# Selectivity of InGaAs over an InAlAs stop cleared by ions

## Question and result

An InGaAs layer is etched in a fluorinated chlorine plasma down to a stop layer of $\mathrm{In}_{1-x}\mathrm{Al}_x\mathrm{As}$. In the model treated here, aluminium uncovered by the etch can form a fluoride that blocks its surface site, and ions clear the blocked sites. The selectivity $S$ is the etch rate of the InGaAs divided by that of the stop. In which direction, and by how much, does $S$ move when one condition is changed?

**Steady selectivity.** Let both layers etch at the rate $R_0$ where their surface is open. Let $n$ be the number of group-III atoms per volume, $N_s$ the number of surface sites per area, and $p$ the probability that an uncovered aluminium atom blocks its site. Each open site of the stop becomes blocked at the rate $a=pxnR_0/N_s$. If each blocked site is cleared at the rate $k>0$, the steady selectivity is finite:

$$S=1+\frac{a}{k}=1+\frac{p\,x\,n\,R_0}{N_s k}. \tag{1}$$

When every uncovered aluminium atom blocks, $p=1$ and $S=1+xnR_0/(N_sk)$. The steady etch rate $R_s=R_0/S$ of the stop obeys

$$\frac{1}{R_s}=\frac{1}{R_0}+\frac{1}{R_b},\qquad R_b=\frac{N_s k}{p\,x\,n}, \tag{2}$$

so it lies below both the open rate $R_0$ and the clearing-limited rate $R_b$.

**Responses.** Let $c$ be the share of $R_0$ that proceeds without ions and $Y_b$ the number of blocked sites cleared per ion on a fully blocked surface. A prime marks a value after the change. Under the premises below, the responses are as follows.

| No. | Change | Selectivity | Size of the effect | Rate of the stop |
|---|---|---|---|---|
| 1 | Aluminium fraction halved | falls | $S-1$ is halved | rises |
| 2 | Fluorine fraction doubled | rises | $S-1$ is multiplied by $p'/p$, between 1 and 2 | falls |
| 3 | Ion flux doubled | falls | $S-1$ is multiplied by $1-c/2$ | rises |
| 4 | Ion energy raised | falls | $S-1$ is multiplied by $(R_0'/R_0)(Y_b/Y_b')$ | rises |
| 5 | Spontaneous etch rate doubled | rises | $S-1$ is multiplied by $1+c$ | rises |
| 6 | Open rate of the stop alone halved | rises | $S$ increases by 1 | falls |
| 7 | Exposure of the stop made finite | falls | the value lies between 1 and $S$ | rises on average |

## Premises

1. The surface is flat and receives uniform, constant fluxes. Each site is either open or blocked, independently of its neighbours. A blocked site does not etch, and cleared material does not return.
2. The stop is a random alloy in which each group-III atom is aluminium with probability $x$. Indium, gallium and arsenic do not block, so the InGaAs surface stays open.
3. A group-III atom counts as etched when it leaves the surface or becomes bound in the blocking fluoride. Its arsenic partner leaves with it. Clearing a site therefore adds no further depth.
4. Both layers have the same $n$, $N_s$ and $R_0$, and these do not depend on $x$ or on the fluorine fraction. Change 6 lifts the equality of the open rates.
5. Ions arrive with flux $J$ and a single energy $E$, which can be set separately. The open rate is the sum of a spontaneous part $R_c>0$ and an ion-driven part, while clearing needs ions:

$$R_0=R_c+\frac{Y_eJ}{n},\qquad k=\frac{Y_bJ}{N_s},\qquad c=\frac{R_c}{R_0}. \tag{3}$$

6. The etch yield $Y_e$, in group-III atoms per ion, and the clearing yield $Y_b$ have an assumed threshold form with positive constants $A_e$ and $A_b$. Clearing has the higher threshold, and the ion energy exceeds both:

$$Y_i=A_i\left(\sqrt{E/E_i}-1\right),\qquad i=e,b,\qquad E>E_b>E_e>0. \tag{4}$$

7. Fluorine makes up a fraction $f$ of the halogen flux. An uncovered aluminium atom reacts at once, either with fluorine, which blocks the site, or with chlorine, which removes the atom. The two channels have the weights $\gamma f$ and $1-f$, with an assumed preference $\gamma>1$:

$$p=\frac{\gamma f}{\gamma f+1-f}. \tag{5}$$

## Proof of the selectivity

An open area recedes at the rate $R_0$ and so consumes $nR_0$ group-III atoms per area and time. A fraction $x$ of them are aluminium, and a fraction $p$ of those block. Division by the site density gives the blocking rate per open site, $a=pxnR_0/N_s$. The blocked fraction $\theta$ of the stop then obeys

$$\frac{d\theta}{dt}=a(1-\theta)-k\theta .$$

For a stop that is uncovered at $t=0$ with all sites open, the solution is

$$\theta(t)=\theta_s\left(1-e^{-t/\tau}\right),\qquad \theta_s=\frac{a}{a+k},\qquad \tau=\frac{1}{a+k}. \tag{6}$$

The stop recedes at the rate $R_0(1-\theta)$, which tends to $R_s=R_0k/(a+k)$. The ratio $R_0/R_s$ is equation (1). Since $a/k=R_0/R_b$, division of (1) by $R_0$ gives equation (2). The steady coverage is $\theta_s=1-1/S$.

A count of waiting times gives the same result. An open site needs the mean time $t_0=N_s/(nR_0)$ to consume one group-III atom. In the stop, that step is followed with probability $px$ by a wait of mean length $1/k$. The mean time per atom is $t_0+px/k$, and its ratio to $t_0$ is equation (1). Thus $S-1$ is the time a site spends blocked divided by the time it spends open.

## Predictions by reasoning

Substitution of (3) in (1) gives

$$S-1=p\,x\left(\frac{nR_c}{Y_bJ}+\frac{Y_e}{Y_b}\right). \tag{7}$$

The site density has cancelled. The first term in the bracket carries the share $c$ of the total and the second the share $1-c$. For a small change of any parameter $q$, define the sensitivity

$$\sigma_q=\frac{\partial\ln S}{\partial\ln q}=\theta_s\,\frac{\partial\ln(S-1)}{\partial\ln q}.$$

To first order, a rise of one per cent in $q$ changes $S$ by $\sigma_q$ per cent.

**1. Less aluminium.** A site meets aluminium less often, while each wait for an ion lasts as long as before. The blocked time is proportional to $x$, so halving $x$ halves $S-1$, and $\sigma_x=\theta_s$. In (2), $R_b$ doubles at fixed $R_0$, so the stop etches faster.

**2. More fluorine.** A larger share of the uncovered aluminium blocks, so $S$ rises and the stop slows. For $f\le 1/2$, doubling $f$ multiplies $S-1$ by

$$\frac{p'}{p}=\frac{2\,[1+(\gamma-1)f]}{1+2(\gamma-1)f},$$

which lies between 1 and 2 because $\gamma>1$. Differentiation of (5) gives $\sigma_f=\theta_s(1-p)/(1-f)$. Since $p'\le1$, no increase of the fluorine fraction multiplies $S-1$ by more than $1/p$.

**3. More ions.** Doubling $J$ doubles the clearing rate. It also doubles the ion-driven part of the etch, which uncovers aluminium, and these two effects cancel in the second term of (7). The first term is halved, so $S-1$ is multiplied by $c/2+(1-c)=1-c/2$, and $\sigma_J=-c\,\theta_s$. Both $R_0$ and $R_b$ rise, so the stop etches faster. As $J$ grows without bound, $S$ falls to the floor

$$S_\infty=1+p\,x\,\frac{Y_e}{Y_b}.$$

**4. Faster ions.** Both yields rise with energy, and the one nearer its threshold rises by the larger factor. Equation (4) gives

$$g_i=\frac{\partial\ln Y_i}{\partial\ln E}=\frac{1}{2\left(1-\sqrt{E_i/E}\right)},\qquad \sigma_E=\theta_s\left[(1-c)\,g_e-g_b\right].$$

From $E_b>E_e$ it follows that $g_b>g_e$, so $\sigma_E$ is negative throughout the range $E>E_b$. For a finite step, $S-1$ scales as $R_0/Y_b$. Both $R_0$ and $R_b$ rise, and the stop again etches faster.

**5. Faster spontaneous etching.** Doubling $R_c$ shortens the open time per atom and leaves the blocked time unchanged. The first term of (7) doubles, so $S-1$ is multiplied by $1+c$, and $\sigma_{R_c}=c\,\theta_s$. The stop also speeds up, but it stays below the unchanged $R_b$. Since $R_b/R_s=S/(S-1)$, the fractional rise of its rate is less than $1/(S-1)$. Because (7) contains $R_c$ and $J$ through their ratio, changes 3 and 5 made together leave $S$ unchanged.

**6. Unequal open rates.** Let the stop have its own open rate $R_0^{\ast}$, while the InGaAs keeps $R_0$. The blocking rate becomes $pxnR_0^{\ast}/N_s$, so (2) holds with $R_0^{\ast}$ in place of $R_0$ and with the same $R_b$. Therefore

$$S=\frac{R_0}{R_0^{\ast}}+\frac{R_0}{R_b}. \tag{8}$$

The ratio of the open rates replaces the leading 1 of equation (1) and leaves the blocking term as it was. Halving $R_0^{\ast}$ from the value $R_0$ slows the stop and adds 1 to $S$. At equal open rates the sensitivity to $R_0^{\ast}$ is $-1/S$.

**7. Finite exposure.** A freshly uncovered stop has to be etched to supply the aluminium that blocks it. Integration of $R_0(1-\theta)$ with (6) gives the recess after a time $t$:

$$z(t)=\frac{R_0t}{S}+z_0\left(1-e^{-t/\tau}\right),\qquad z_0=\theta_sR_0\tau=\frac{\theta_s^2N_s}{p\,x\,n}. \tag{9}$$

The selectivity over that time, $S_t=R_0t/z(t)$, is the reciprocal of the time average of $1-\theta$. The open fraction falls steadily from 1 to $1/S$, so $S_t$ rises from 1 towards $S$, and a shorter exposure gives a lower value.

The site balance also gives $d(1-\theta)/dt\ge-a(1-\theta)$, and hence $1-\theta\ge e^{-at}$. Averaging this over the exposure gives a bound that holds for every clearing rate:

$$S_t\le\frac{at}{1-e^{-at}}. \tag{10}$$

## Calculation for a model stack

The reference conditions are $x$ = 0.48, $f$ = 0.2, $J$ = 10¹⁶ cm$^{-2}$ s$^{-1}$ and $E$ = 60 eV. The following parameters are assumed, and the results that rest on them belong to the model.

| Assumed parameter | Value |
|---|---|
| Group-III density $n$ | 2 × 10²² cm$^{-3}$ |
| Site density $N_s$ | 7 × 10¹⁴ cm$^{-2}$ |
| Spontaneous rate $R_c$ | 0.5 nm/s |
| Etch constant $A_e$ and threshold $E_e$ | 0.15 and 10 eV |
| Clearing constant $A_b$ and threshold $E_b$ | 0.03 and 40 eV |
| Fluorine preference $\gamma$ | 10 |

Equations (3) to (5) give $Y_e$ = 0.217, $Y_b$ = 0.00674, $p$ = 0.714 and $R_0$ = 1.59 nm/s, with a spontaneous share $c$ = 0.315. The blocking rate is $a$ = 1.55 s$^{-1}$ and the clearing rate is $k$ = 0.0963 s$^{-1}$. The steady coverage is then $\theta_s$ = 0.942, and the selectivity is $S$ = 17.1.

Each row below changes one parameter from the reference and is evaluated with (1), or with (8) for change 6. The sensitivity is that of the changed parameter at the reference conditions.

| Case | Sensitivity | InGaAs rate (nm/s) | Stop rate (nm/s) | $S$ | Change of $S$ (%) |
|---|---|---|---|---|---|
| Reference | – | 1.59 | 0.0926 | 17.1 | – |
| 1. $x$ halved | 0.942 | 1.59 | 0.175 | 9.07 | -47.1 |
| 2. $f$ doubled | 0.336 | 1.59 | 0.0769 | 20.7 | 20.5 |
| 3. $J$ doubled | −0.297 | 2.67 | 0.183 | 14.6 | -14.8 |
| 4. $E$ raised to 80 eV | −2.02 | 1.87 | 0.165 | 11.3 | -33.9 |
| 5. $R_c$ doubled | 0.297 | 2.09 | 0.0939 | 22.2 | 29.7 |
| 6. $R_0^{\ast}$ halved | −0.0583 | 1.59 | 0.0875 | 18.1 | 5.8 |

Every sign agrees with the reasoning, and the ion energy has the sensitivity of largest magnitude. Change 4 multiplies the open rate by 1.18 and the clearing yield by 1.84, so it multiplies $S-1$ by 0.640. Added fluorine can multiply $S-1$ by no more than $1/p$ = 1.40. At the higher energy, even $p=1$ gives $S$ = 15.5, so no fluorine fraction restores the reference selectivity.

The selectivity falls most steeply just above the clearing threshold $E_b$ = 40 eV and flattens at higher energy, as the plot of $S$ against $E$ shows for $x$ = 0.48 and $R_c$ = 0.5 nm/s. The curve for the reference fluorine fraction and ion flux lies between the limit $p=1$, the most that added fluorine can give, and the floor $S_\infty$, which it approaches as the ion flux grows. At 80 eV even the upper curve has dropped below the reference value of 17.1.

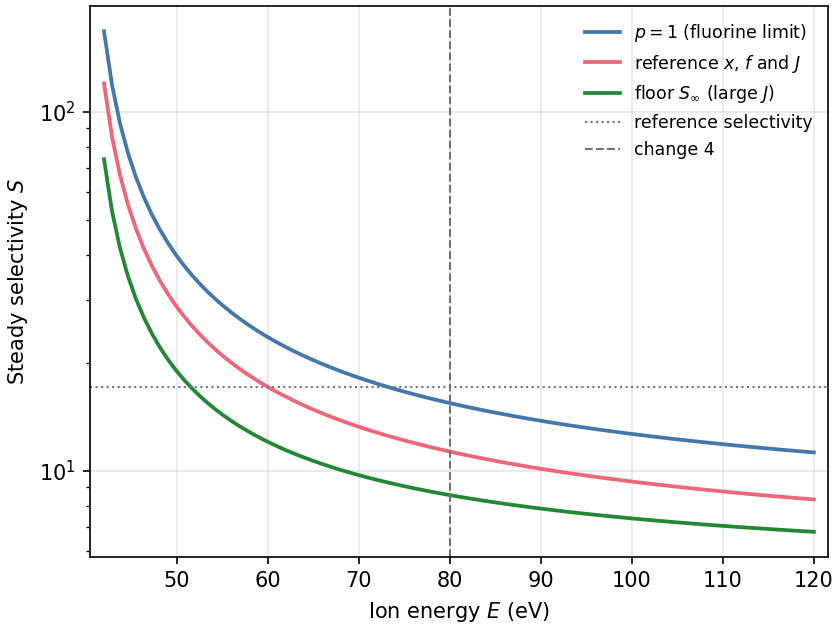

Changes 3 and 5 move the selectivity in opposite directions, although both speed up the stop. Doubling the ion flux multiplies the stop rate by 1.98 and moves $S$ towards the floor $S_\infty$ = 12.1. Doubling the spontaneous rate raises the stop rate by 1.4 %, within the bound of 6.2 %, while the InGaAs rate rises by 31.5 %.

For change 7, the coverage builds up with the time constant $\tau$ = 0.606 s, and the initial loss is $z_0$ = 0.905 nm. An exposure of 60 s leaves a recess of 6.46 nm and gives $S_t$ = 14.7. An exposure of 10 s leaves 1.83 nm and gives $S_t$ = 8.67. For this shorter exposure the bound (10) is 15.5, which is below the steady reference value of 17.1. At fixed $a$, no reduction of the clearing rate brings the selectivity over 10 s up to that value.